**Q: Can I use this plot to decide whether one radial function will do for $l=0,1,2$?**

Yes: read the gap below the upper grey line.

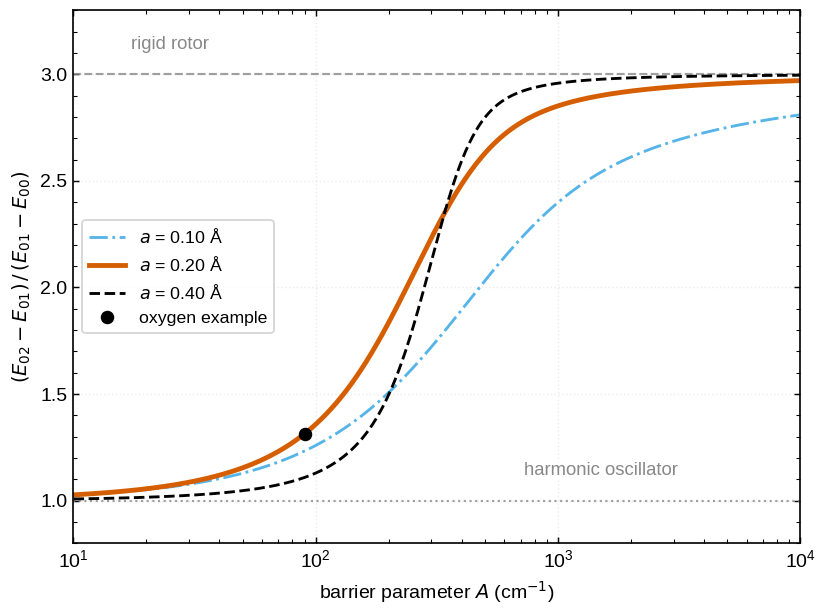

The curves are computed for a particle of oxygen mass in a model planar well, $V=Kr^2+Ae^{-r^2/a^2}$, with $K=600\ \mathrm{cm^{-1}/Å^2}$. $E_{0l}$ is the lowest level with angular momentum $l$.

Suppose all three states shared one radial function. Only the centrifugal energy, $Ql^2$, would then differ, giving levels $S,\ S+Q,\ S+4Q$. The steps are $Q$ and $3Q$, so the ratio is 3.

Now keep the true $l=1$ function and let the other two relax. Both $E_{00}$ and $E_{02}$ can only drop, so the first step grows and the second shrinks. That is why every curve stays below 3, and the gap shows how much the radial function changes with $l$.

Try it at the right edge, comparing light blue with dashed black. The potential minimum is a ring of radius $a\sqrt{\ln(A/Ka^2)}$: 0.27 Å and 0.86 Å. A harmonic estimate of the radial spread gives about 0.07 and 0.08 Å, so relative to its radius the blue ring is nearly three times as blurred. Its gap shows it.

For the black dot, a model of oxygen in silicon, the decision is clear: solve each $l$ separately.